# Blume–Capel with all-to-all coupling: margin comments on two tricritical points

**1. The model and its units.** Take a model memory oxide of $N$ cells. A cell is nonpolar ($S=0$, energy zero) or polar up or down ($S=\pm1$, energy $D>0$). Each pair of cells is coupled with equal strength, which is an assumption of the model:

$$H=D\sum_i S_i^2-\frac{J}{2N}\Big(\sum_i S_i\Big)^2,\qquad J>0 .$$

No field is applied. The coupling is assumed to be $J=$ 90 meV wherever a temperature in kelvin appears. Write $q=\frac1N\sum S_i^2$, $m=\frac1N\sum S_i$, $\delta=D/J$, $\lambda=\beta D$, $K=\beta J=\lambda/\delta$ and $\beta=1/kT$. The energy per cell, divided by $D$, is

$$\varepsilon=q-\frac{m^2}{2\delta}.$$

Entropies are per cell and in units of $k$. "Canonical" means fixed $\beta$, and "microcanonical" means fixed $\varepsilon$ with $m$ free. The limit $N\to\infty$ is taken at fixed densities.

**2. The claim.** Both ensembles have the candidate critical line

$$\beta J=1+\tfrac12e^{\beta D}.$$

They leave it at different points:

| End of the continuous line | $D/J$ | $kT/J$ | $T$ in K |
|---|---|---|---|
| canonical | 0.46210 | 0.33333 | 348.1 |
| microcanonical | 0.46241 | 0.33034 | 345.0 |

The canonical entries are $D/J=\frac13\ln4$ and $kT/J=\frac13$. For $D/J$ between the two values, the microcanonical ordered phase has a negative heat capacity next to the line. Just beyond the second value, the temperature jumps at the microcanonical transition.

## First derivation: count states and expand in $m$

**3. The entropy away from equilibrium.** There are $N(1-q)$ nonpolar cells and $N(q\pm m)/2$ polar cells of each sign. Stirling's formula applied to the multinomial coefficient gives

$$s(q,m)=-(1-q)\ln(1-q)-\sum_{\pm}\frac{q\pm m}{2}\ln\frac{q\pm m}{2}.$$

For small $m$ this is

$$s=h(q)-\frac{m^2}{2q}-\frac{m^4}{12q^3}-\dots,\qquad h(q)=-(1-q)\ln(1-q)-q\ln\frac q2,$$

with $h'(q)=\ln\frac{2(1-q)}{q}$ and $h''(q)=-\frac1{q(1-q)}$.

**4. One quartic coefficient serves both ensembles.** Let $p$ be the value of $q$ at $m=0$, and let $q=p+rm^2$ when $m\ne0$. Put $L=h'(p)$. This is $\beta D$ in the disordered phase, so $p=1/(1+\frac12e^{L})$. Insertion into $s$ gives

$$s=h(p)+\Big(rL-\frac1{2p}\Big)m^2+B(r)\,m^4+\dots,$$

$$B(r)=-\frac{r^2}{2p(1-p)}+\frac{r}{2p^2}-\frac1{12p^3}.$$

Completing the square gives

$$B(r)=\frac{1-3p}{24p^3}-\frac{(r-r_*)^2}{2p(1-p)},\qquad r_*=\frac{1-p}{2p}.$$

The ensembles differ in who chooses $r$.

**5. Canonical choice: $r$ is free.** The quantity to maximise is $s-\lambda\varepsilon=s-\lambda q+\frac K2m^2$, with $\lambda=L$. The terms $rLm^2$ and $-\lambda rm^2$ cancel, so the quadratic coefficient is $\frac K2-\frac1{2p}$. It vanishes at $K=1/p=1+\frac12e^{\beta D}$. Maximising the quartic term over $r$ gives $r=r_*$ and

$$B_c=\frac{1-3p}{24p^3}.$$

Corrections to $q$ of order $m^4$ leave the quartic term unchanged, because $h'(p)=\lambda$. A continuous transition needs $B_c\le0$, hence $p\ge\frac13$. The sign changes at $p=\frac13$, where $K=3$ and $e^{\beta D}=4$. This is the canonical tricritical point.

**6. Microcanonical choice: energy conservation fixes $r$.** At fixed $\varepsilon=p$, the definition of $\varepsilon$ gives $q=p+m^2/(2\delta)$, so $r=g\equiv1/(2\delta)$. The quadratic coefficient is now

$$A=gL-\frac1{2p}=\frac12\Big(K-\frac1p\Big),$$

and the critical line is the same. The quartic coefficient is

$$B_m=B_c-\frac{(g-r_*)^2}{2p(1-p)}\le B_c .$$

Fixing the energy removes the freedom to choose the best $r$. The disordered state is therefore harder to overtake, and $B_m$ can be negative while $B_c$ is positive.

**7. The microcanonical tricritical point.** On the line, $K=1/p$ gives $g=1/(2pL)$. Insert this and use $1/(1-p)=1+2e^{-L}$:

$$B_m=\frac{G(L)}{8p^3L^2},\qquad G(L)=2L-\frac{2L^2}{3}-1-2e^{-L}.$$

$G$ is strictly concave, negative at $L=\ln4$ and positive at $L=\frac32$. It therefore has one zero $L_m$ between these values and is negative for all $L<L_m$. The root is $L_m=$ 1.3998. Then $kT/J=p$ and $D/J=Lp$ give the second row of the table.

$B_c$ crosses zero at a smaller $L$ than $B_m$: at 1.386 rather than 1.400. Both quartic coefficients are plotted along the common critical line, with $p=1/(1+\frac12e^L)$ and $g=1/(2pL)$ at each point. Between the two zeros $B_c$ is positive while $B_m$ is still negative, so only the microcanonical transition is continuous there.

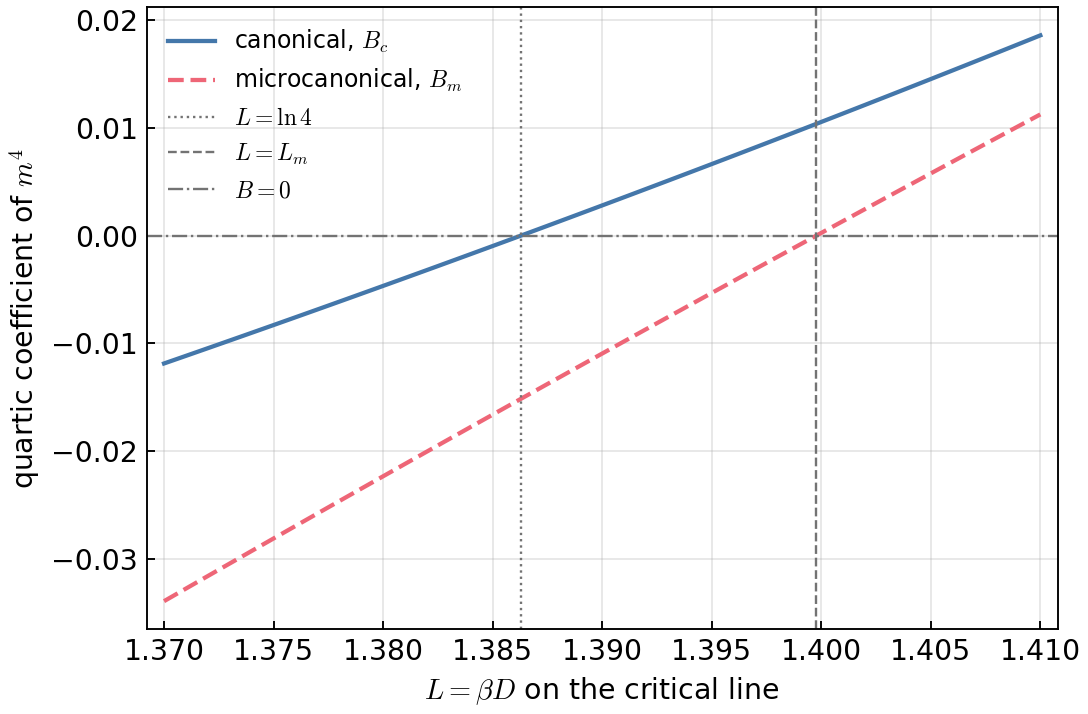

Along the line, $d(Lp)/dL=p\Lambda$ with $\Lambda=1-L(1-p)$. The product $L(1-p)$ grows with $L$ for $L>0$ and equals 0.937 at $L_m$. Hence $\Lambda>0$ up to $L_m$, and $D/J$ labels the points of this part of the line uniquely.

**8. Why the heat capacity is negative between the points.** Hold $\delta$ fixed and let primes denote $d/d\varepsilon$. Differentiating $A$ gives

$$A'=-\frac{g-r_*}{p(1-p)}.$$

On the line $g-r_*=\Lambda/(2pL)>0$, so $A$ becomes positive when the energy falls below the line. For $B_m<0$ the maximum sits at $m^2=-A/(2B_m)$, and $s=h(\varepsilon)-A^2/(4B_m)$. At the line, approached from the ordered side,

$$s''=h''+\frac{A'^2}{2|B_m|}=\frac{B_c}{p(1-p)\,|B_m|}.$$

The last step uses the relation between $B_m$ and $B_c$ in comment 6. So $s''>0$ exactly when $B_c>0$. With $\lambda=s'$ and $kT=D/\lambda$, the heat capacity per cell is $c/k=-\lambda^2/s''$, or

$$\frac ck=\frac{3p(1-p)\,G(L)}{1-3p}.$$

Between the tricritical points $G<0$ and $p<\frac13$, so $c<0$. At the midpoint in $L$, where $D/J=$ 0.46226, the formula gives $c/k=$ −0.632.

**9. Why the temperature jumps beyond.** At the microcanonical tricritical point the coefficient of $m^6$ in $s$ is $C=$ −0.529, which is negative. Slightly beyond it, $B_m>0$. The profile $Am^2+B_mm^4+Cm^6$ then has a second peak as high as the one at $m=0$ when

$$m^2=\frac{B_m}{2|C|},\qquad A=-\frac{B_m^2}{4|C|}.$$

Since $\lambda=\partial s/\partial\varepsilon$, the two phases of equal energy and entropy differ by $\lambda_{\rm ord}-\lambda_{\rm dis}=A'm^2$ to leading order. This is negative, so the ordered phase is the hotter one.

## Second derivation: follow the equation of state

**10. Stationary states without a profile in $m$.** For given $q$ and $m$, Lagrange multipliers give the one-cell probabilities $w_S=e^{-\lambda S^2+yS}/z$ with

$$z=1+a\cosh y,\qquad a=2e^{-\lambda},\qquad q=\frac{a\cosh y}{z},\qquad m=\frac{a\sinh y}{z}.$$

They also give $ds=\lambda\,dq-y\,dm$. Stationarity of $s$ at fixed $\varepsilon$ requires $ds\propto d\varepsilon=dq-(m/\delta)\,dm$. Hence

$$y=\frac{\lambda m}{\delta}=\beta Jm,\qquad \frac{ds}{d\varepsilon}=\lambda=\beta D .$$

Stationarity of $s-\lambda\varepsilon$ at fixed $\lambda$ gives the same equations. The ensembles share their stationary states and can differ in which of them wins.

**11. The ordered branch at fixed $D/J$.** Let $t=y^2$. Expansion of $m$ gives

$$\delta=\lambda\frac my=\lambda p(\lambda)\Big[1+\frac{1-3p}{6}t+\dots\Big],\qquad p(\lambda)=\frac{a}{1+a}.$$

At $t=0$ this reads $\delta=Lp$, which is again $\beta J=1+\frac12e^{\beta D}$. Now write $\lambda=L+\lambda_1t$ and $\varepsilon=p+\varepsilon_1t$, with $p$ taken at $L$. Since $dp/d\lambda=-p(1-p)$, constant $\delta$ requires

$$\lambda_1=-\frac{L(1-3p)}{6\Lambda}.$$

For the energy use $\varepsilon=q-ym/(2\lambda)$:

$$\varepsilon_1=p(1-p)\Big(\frac12-\lambda_1\Big)-\frac{p}{2L}.$$

The bracket simplifies through $1-2\lambda_1=(3-2L)/(3\Lambda)$, and the result is

$$\varepsilon_1=\frac{p(1-p)\,G(L)}{2L\Lambda},$$

with the same $G(L)$ as in comment 7.

**12. Which branch wins at fixed temperature.** Let $\phi=s-\lambda\varepsilon$, so that $d\phi=-\varepsilon\,d\lambda$ along each branch. On the disordered branch $d\varepsilon/d\lambda=-p(1-p)$. At equal $\lambda$ the energies differ by

$$\varepsilon_{\rm ord}-\varepsilon_{\rm dis}=\big[\varepsilon_1+p(1-p)\lambda_1\big]t=-\frac{p\Lambda}{2L}t .$$

Integrating from the junction with $d\lambda=\lambda_1dt$ gives

$$\phi_{\rm ord}-\phi_{\rm dis}=\frac{p\Lambda\lambda_1}{4L}t^2=-\frac{p(1-3p)}{24}t^2 .$$

The ordered branch takes over continuously for $p>\frac13$. The sign changes at $p=\frac13$, the canonical tricritical point.

**13. Which branch wins at fixed energy.** Now $ds=\lambda\,d\varepsilon$. At equal $\varepsilon$,

$$\lambda_{\rm ord}-\lambda_{\rm dis}=\Big[\lambda_1+\frac{\varepsilon_1}{p(1-p)}\Big]t=-\frac{\Lambda}{2L(1-p)}t .$$

Integrating with $d\varepsilon=\varepsilon_1dt$ gives

$$s_{\rm ord}-s_{\rm dis}=-\frac{\Lambda\varepsilon_1}{4L(1-p)}t^2=-\frac{p\,G(L)}{8L^2}t^2 .$$

The sign changes at $G(L)=0$, the microcanonical tricritical point. The geometry is plain: the canonical point is where $\lambda_1$ vanishes, and the microcanonical point is where $\varepsilon_1$ vanishes.

**14. Negative heat capacity as a ratio of slopes.** From $kT=D/\lambda$,

$$\frac ck=-\lambda^2\frac{d\varepsilon}{d\lambda}=-L^2\frac{\varepsilon_1}{\lambda_1}=\frac{3p(1-p)\,G(L)}{1-3p}.$$

Between the two points $\varepsilon_1$ and $\lambda_1$ are both negative. As $m$ grows from zero, the energy falls and the temperature rises.

**15. A jump worked out.** For $G>0$ the ordered branch leaves the junction with less entropy than the disordered one, so it can't take over there continuously. The exchange happens at finite $y$, where

$$\ln z+\lambda q-ym=h\Big(q-\frac{ym}{2\lambda}\Big).$$

The left side is the entropy of the ordered state, and the right side is that of the disordered state at equal energy. For an assumed $y=$ 1 the root is $\lambda=$ 1.4693, which belongs to $D/J=$ 0.46465. The ordered phase then has $m=$ 0.316 and a temperature of 330.28 K, and the disordered phase has 322.57 K. At this energy, a scan over forty nonzero values of $m$ finds no entropy above the common value, within a tolerance of 10⁻⁹. Lowering the energy through the transition raises the temperature by 7.71 K.

## From local to global

**16. The canonical line up to its end.** Both derivations compare states near $m=0$, so a distant state must be excluded. At fixed $\lambda$ the stationary states solve $y/K=m(y)$, and

$$\frac{d^2m}{dy^2}=\frac{a\sinh y\,(1-2a^2-a\cosh y)}{(1+a\cosh y)^3}.$$

For $y>0$ the bracket is less than $1-a-2a^2=(1+a)(1-2a)$. If $a\ge\frac12$, which is the same as $p\ge\frac13$, $m(y)$ is strictly concave for $y>0$. When $Kp\le1$, $y=0$ is then the sole solution, and it is the global maximum of $s-\lambda\varepsilon$. For $Kp>1$ one positive solution appears, and it grows continuously from zero. The tricritical point itself is included.

**17. The microcanonical line up to its end.** A state that maximises $s-\lambda\varepsilon$ also maximises $s$ among states of its own energy. Comment 16 therefore covers the microcanonical line for $0<L\le\ln4$. On the segment from $\ln4$ to $L_m$, a numerical scan takes five equally spaced values of $L$, both ends included, and twenty nonzero values of $m$ for each. At every scanned point $s(m)<s(0)$. On this segment the global statement rests on the scan, and the local statement on $G<0$, or on $C<0$ at $L_m$.

**18. What "shared line" means.** For $L>\ln4$ the line is no longer a canonical phase boundary. There $B_c>0$, so some ordered state already has a larger $s-\lambda\varepsilon$ than the state $m=0$. The canonical transition has become discontinuous, while the microcanonical one stays continuous up to $L_m$.

## What each route assumes

**19. The first route** assumes that the number of states is known for every pair $(q,m)$, equilibrium or not, and that Stirling's formula holds at fixed densities as $N\to\infty$. It expands $s$ at $0<p<1$, where $s$ is smooth. Its account of the jump also needs $C<0$.

**20. The second route** assumes stationary one-cell probabilities, an ordered branch that is smooth in $y^2$, and $\Lambda\neq0$ at the junction. It uses $ds=\lambda\,d\varepsilon$ along each branch at fixed $D/J$ and needs no entropy for states off the branches.

**21. Both routes** assume equal coupling of all pairs, $D>0$, $J>0$, zero field and an order parameter free to relax. In the microcanonical case the energy is the one conserved density.